\section{Decay of persistent photoconductivity by barrier-limited capture}

\subsection{Model and result}

Consider a model $n$-type AlGaN layer doped with oxygen at density $N_D$. The donors are assumed to have negative $U$: each one is stored either as a positive centre $d^+$ or, after lattice relaxation, as a negative centre $DX^-$. The neutral centre $d^0$ is a short-lived intermediate. The processes in the dark are
\begin{equation}
d^+ + e^- \;\underset{e_1}{\overset{c}{\rightleftharpoons}}\; d^0,
\qquad
d^0 + e^- \;\overset{c_2}{\longrightarrow}\; DX^- .
\label{eq:scheme}
\end{equation}
Here $c$ and $c_2$ are capture coefficients (volume per time), and $e_1$ is the emission rate of the neutral centre. The first capture crosses a barrier $E_b$,
\begin{equation}
c=c_0\exp\!\left(-\frac{E_b}{kT}\right).
\label{eq:arrh}
\end{equation}

The following premises hold throughout. The temperature is fixed, and $c$, $c_2$ and $e_1$ do not depend on the electron density $n$. Emission from $DX^-$ is neglected. There are no other traps, acceptors or holes, and the layer is uniform and neutral. Illumination has ionised all donors and ends at $t=0$, so that $n(0)=N_D$. The mobility is constant, so that the conductivity is proportional to $n$.

Define
\begin{equation}
\nu=\frac{n}{N_D},\qquad x=cN_Dt,\qquad \rho=\frac{e_1}{c_2N_D}.
\label{eq:scaled}
\end{equation}
The parameter $\rho$ compares re-emission from $d^0$ with the second capture at the initial electron density. If every first capture is completed by a second one ($\rho\to0$), the decay law is
\begin{equation}
\frac{dn}{dt}=-c\,n\,(n+N_D),
\qquad
n(t)=N_D\,\frac{e^{-x}}{2-e^{-x}} .
\label{eq:main}
\end{equation}
If $d^0$ is instead in equilibrium with $d^+$ and the free electrons, and the second capture limits the rate, then
\begin{equation}
\frac{dn}{dt}=-k\,n^2(n+N_D),\qquad k=\frac{c\,c_2}{e_1}.
\label{eq:preeq}
\end{equation}
Two derivations follow. The first balances densities; the second counts random capture events in a finite volume.

\subsection{First derivation: balance of densities}

Let $N_+$, $N_0$ and $N_-$ be the densities of $d^+$, $d^0$ and $DX^-$. Conservation of donors and neutrality require
\begin{equation}
N_++N_0+N_-=N_D,\qquad n+N_-=N_+ .
\label{eq:balance}
\end{equation}
The law of mass action gives, for the intermediate and the final state,
\begin{equation}
\frac{dN_0}{dt}=c\,nN_+-(e_1+c_2n)N_0,
\qquad
\frac{dN_-}{dt}=c_2\,nN_0 .
\label{eq:mass}
\end{equation}

Assume that, over the time interval considered,
\begin{equation}
\delta=\frac{cN_D}{e_1+c_2n}\ll1 .
\label{eq:delta}
\end{equation}
The neutral population then relaxes at a rate $e_1+c_2n$ that is large compared with $cN_D$, and it follows its stationary value
\begin{equation}
N_0=\frac{c\,nN_+}{e_1+c_2n}.
\label{eq:N0}
\end{equation}
Since $N_+\le N_D$ and $n\le N_D$, both $N_0/n$ and $N_0/N_+$ are at most $\delta$. To leading order in $\delta$, $N_0$ therefore drops out of \eqref{eq:balance}, which becomes
\begin{equation}
n=2N_+-N_D=N_D-2N_-,
\qquad
N_+=\frac{n+N_D}{2}.
\label{eq:neutral}
\end{equation}
Each completed conversion of $d^+$ into $DX^-$ removes two electrons. From \eqref{eq:mass}, \eqref{eq:N0} and \eqref{eq:neutral},
\begin{equation}
\frac{dn}{dt}=-2c_2nN_0
=-c\,n(n+N_D)\,\frac{c_2n}{e_1+c_2n}.
\label{eq:general}
\end{equation}
For $c_2n\gg e_1$ the last fraction tends to 1, which gives the rate in \eqref{eq:main}. For $c_2n\ll e_1$ it tends to $c_2n/e_1$, which gives \eqref{eq:preeq}.

In the variables \eqref{eq:scaled}, equation \eqref{eq:general} reads
\begin{equation}
\frac{d\nu}{dx}=-\frac{\nu(1+\nu)}{1+\rho/\nu}.
\label{eq:scaledode}
\end{equation}
Separation of variables with $\nu(0)=1$ gives
\begin{equation}
x=\int_\nu^1\frac{dy}{y(1+y)}+\rho\int_\nu^1\frac{dy}{y^2(1+y)} .
\label{eq:separate}
\end{equation}
The partial fractions are
\begin{equation}
\frac1{y(1+y)}=\frac1y-\frac1{1+y},
\qquad
\frac1{y^2(1+y)}=\frac1{y^2}-\frac1{y(1+y)} .
\end{equation}
Integration yields
\begin{equation}
x=A(\nu)+\rho B(\nu),\qquad
A=\ln\frac{1+\nu}{2\nu},\qquad
B=\frac1\nu-1-A .
\label{eq:combined}
\end{equation}
For $\rho\to0$ this is $e^{x}=(1+\nu)/(2\nu)$. Solving for $\nu$,
\begin{equation}
\nu=\frac1{2e^x-1}=\frac{e^{-x}}{2-e^{-x}},
\end{equation}
which is the density in \eqref{eq:main}. For $\rho\gg1$ the second term of \eqref{eq:combined} dominates. Since $x/\rho=kN_D^2t$, the decay under \eqref{eq:preeq} is given implicitly by $kN_D^2t=B(\nu)$.

\subsection{Second derivation: counting capture events}

Take a volume $V$ with an even number $M=N_DV$ of donors. At $t=0$ it holds $M$ positive donors and $M$ electrons. A given electron is captured by a given positive donor with probability $c/V$ per unit time, and by a given neutral donor with probability $c_2/V$ per unit time. A neutral donor emits its electron with probability $e_1$ per unit time.

After $j$ completed double captures, with no neutral donor present, there are $M-j$ positive donors, $j$ negative donors and $M-2j$ electrons. The rate of the next first capture is
\begin{equation}
W_j=\frac cV\,(M-j)(M-2j).
\label{eq:W}
\end{equation}
The new neutral donor faces $M-2j-1$ remaining electrons. It either captures one of them or re-emits. For two competing exponential processes the probability of each is its share of the total rate, so the capture is completed with probability
\begin{equation}
p_j=\frac{c_2(M-2j-1)/V}{e_1+c_2(M-2j-1)/V}
=\frac{M-2j-1}{\rho M+M-2j-1}.
\label{eq:p}
\end{equation}
Let $e_1$ and $c_2$ grow without bound at fixed ratio, so that the neutral lifetime vanishes at fixed $M$. Failed attempts then return the system to its previous state without delay, and completed double captures occur at the rate $W_jp_j$. The waiting times are independent and exponential. In units of $1/(cN_D)$ their means are
\begin{equation}
\theta_j=\frac{cN_D}{W_jp_j}
=\frac{M}{(M-j)(M-2j)}\left(1+\frac{\rho M}{M-2j-1}\right).
\label{eq:theta}
\end{equation}

Let $J=fM$ double captures have been completed, with fixed $0<f<1/2$. The mean scaled time needed is the sum of $\theta_j$ from $j=0$ to $J-1$. With $u=j/M$ this is a Riemann sum, and for $M\to\infty$ it tends to
\begin{equation}
X(f)=\int_0^f\frac{du}{(1-u)(1-2u)}\left(1+\frac{\rho}{1-2u}\right).
\label{eq:X}
\end{equation}
Each $\theta_j$ in the sum is at most $G/M$, where $G$ depends on $f$ and $\rho$ but not on $M$. The variance of an exponential time is the square of its mean, so the variance of the total is at most $fG^2/M$, which tends to zero. By Chebyshev's inequality the passage time converges in probability to $X(f)$. Since $X$ increases strictly with $f$, the fraction of donors converted at scaled time $x$ converges to the solution of $X(f)=x$.

The integrals follow from
\begin{equation}
\frac{1}{(1-u)(1-2u)}=\frac{2}{1-2u}-\frac{1}{1-u},
\end{equation}
\begin{equation}
\frac{1}{(1-u)(1-2u)^2}=\frac{2}{(1-2u)^2}-\frac{1}{(1-u)(1-2u)} .
\end{equation}
They give
\begin{equation}
x=\ln\frac{1-f}{1-2f}
+\rho\left[\frac{1}{1-2f}-1-\ln\frac{1-f}{1-2f}\right].
\label{eq:countresult}
\end{equation}
The remaining electrons number $M-2J$, so $\nu=1-2f$ and $1-f=(1+\nu)/2$. For $\rho=0$ the logarithm gives $e^x=(1+\nu)/(2\nu)$, and hence $\nu=e^{-x}/(2-e^{-x})$.

The rate laws follow by differentiating \eqref{eq:X}:
\begin{equation}
\frac{d\nu}{dx}=-\frac{2}{X'(f)}
=-\frac{2(1-f)(1-2f)}{1+\rho/(1-2f)}
=-\frac{\nu(1+\nu)}{1+\rho/\nu}.
\end{equation}
Setting $\rho=0$ gives the rate in \eqref{eq:main}. For $\rho\gg\nu$ the right-hand side tends to $-\nu^2(1+\nu)/\rho$, which in the original variables is \eqref{eq:preeq}.

The finite sum shows the approach to the limit. For an assumed $M=$ 1000 and $\rho=0$, the mean scaled time for $J=$ 250 double captures is 0.4046, with standard deviation 0.027. The limit for the same fraction, $\nu=1/2$, is $\ln(3/2)=$ 0.4055.

\subsection{Consequences}

For $\rho=0$ the logarithmic decay rate is
\begin{equation}
-\frac{d\ln n}{dt}=c\,(n+N_D).
\end{equation}
It falls from $2cN_D$ at the start to $cN_D$ at late times, where $n\to\tfrac12N_De^{-x}$. Under \eqref{eq:preeq} the same quantity is $k\,n(n+N_D)$, which vanishes with $n$. The intercept at $n\to0$ therefore separates the two mechanisms.

The shape of the decay separates them without knowledge of $c$ or $k$. The time to reach $\nu=1/10$, divided by the time to reach $\nu=1/2$, is 4.20 for \eqref{eq:main} and 12.3 for \eqref{eq:preeq}.

The half-decay time for $\rho=0$ is
\begin{equation}
t_{1/2}=\frac{\ln(3/2)}{c_0N_D}\exp\!\left(\frac{E_b}{kT}\right).
\label{eq:half}
\end{equation}
Take the assumed values $N_D=$ 10¹⁸ cm$^{-3}$, $c_0=$ 10⁻⁸ cm$^3$\,s$^{-1}$, independent of temperature, and $E_b=$ 0.3 eV. The model gives $t_{1/2}=$ 5.34 × 10⁴ s at 100 K and 161 s at 120 K. Two half-decay times $t_a$ and $t_b$ at temperatures $T_a$ and $T_b$ determine the barrier through
\begin{equation}
E_b=\frac{k\ln(t_a/t_b)}{1/T_a-1/T_b}.
\end{equation}
In these last equations, $k$ multiplying or dividing a temperature is the Boltzmann constant; the $k$ of \eqref{eq:preeq} is a rate coefficient.

For any fixed $\rho>0$, equation \eqref{eq:combined} gives $\nu x\to\rho$ as $\nu\to0$. Re-emission from $d^0$ thus replaces the exponential tail by an algebraic one. The density in \eqref{eq:main} applies while $\rho B(\nu)\ll1$.

The decay for $\rho=0$ becomes a straight line on the logarithmic density scale, whereas the curves for $\rho>0$ lie above it and flatten; the larger $\rho$, the sooner they separate from it. Plotted is $\nu$ against $x$ from \eqref{eq:combined}, with $\rho$ held fixed at 0, 0.01, 0.1 and 1.

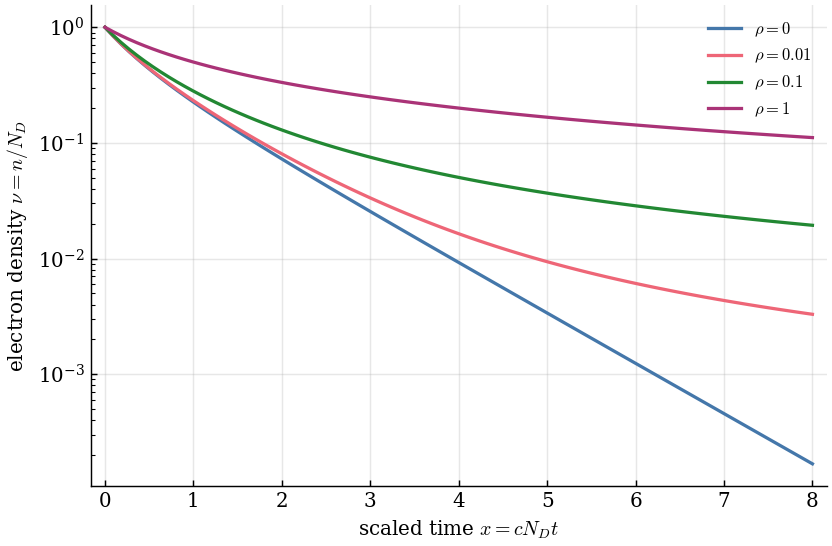

\subsection{What each route assumes}

Both routes use the premises stated with the model: full initial ionisation, fixed coefficients, no emission from $DX^-$, and no other charge reservoir.

The first route assumes in addition that densities are smooth functions of time and that mean capture rates are products of mean densities. It treats the neutral population as stationary and small, under condition \eqref{eq:delta}. For $\rho=0$ that condition reads $c_2n\gg cN_D$, so at finite $c_2$ it limits the interval of time covered.

The second route assumes memoryless events with the same capture probability for every electron--donor pair in $V$. It takes the neutral lifetime to zero first and the number of donors to infinity afterwards. It does not assume that mean rates factorise: the vanishing variance of the passage time supplies the deterministic law.